# An l = 2 matrix element at a new angle

A core potential $V$ stands in for gold's 60 inner electrons, here without spin-orbit terms. Two normalized s Gaussians, $A$ and $B$, share one exponent (bohr⁻²) and one distance from the gold nucleus (bohr). The directions to their centres enclose the angle $\alpha$. The figure gives the computed $l=2$ part of $\langle A|V|B\rangle$.

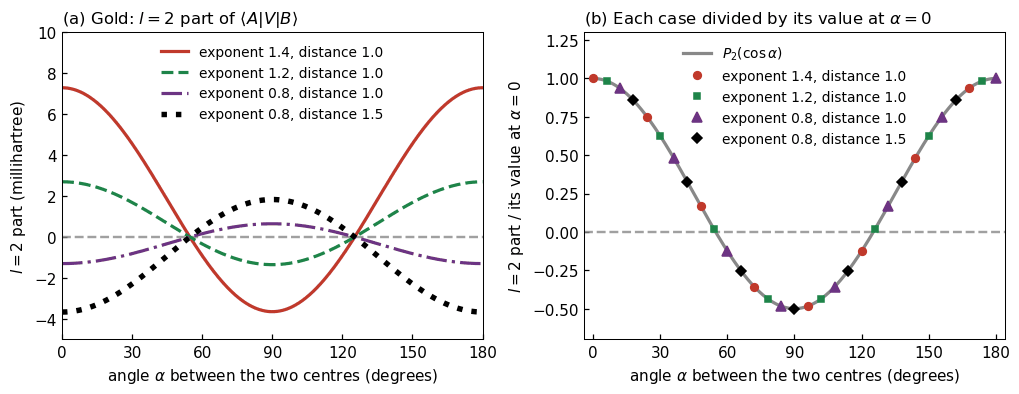

**Problem.** Find this part for exponent 0.8, distance 1.5 and $\cos\alpha=0.6$.

**Solution.** At $\alpha\approx53^\circ$ the dotted curve in (a) runs too close to zero for a good reading. Panel (b) offers a better route: after division by the value $M$ at $\alpha=0$, all four cases share one curve. The radial integral fixes $M$ and doesn't contain $\alpha$, so

$$\text{part}(\alpha)=M\,P_2(\cos\alpha),\qquad P_2(x)=\tfrac12(3x^2-1).$$

The left edge of (a) gives $M\approx-3.7$ millihartree. With $P_2(0.6)=0.04$,

$$\text{part}\approx-3.7\times0.04\approx-0.15\ \text{millihartree}.$$

**Your turn.** Take the solid red case at the tetrahedral angle, $\cos\alpha=-\tfrac13$. Read $M$ at the left edge, predict the part, then check it on the red curve near $109.5^\circ$. Which two curves in (a) have the opposite sign there?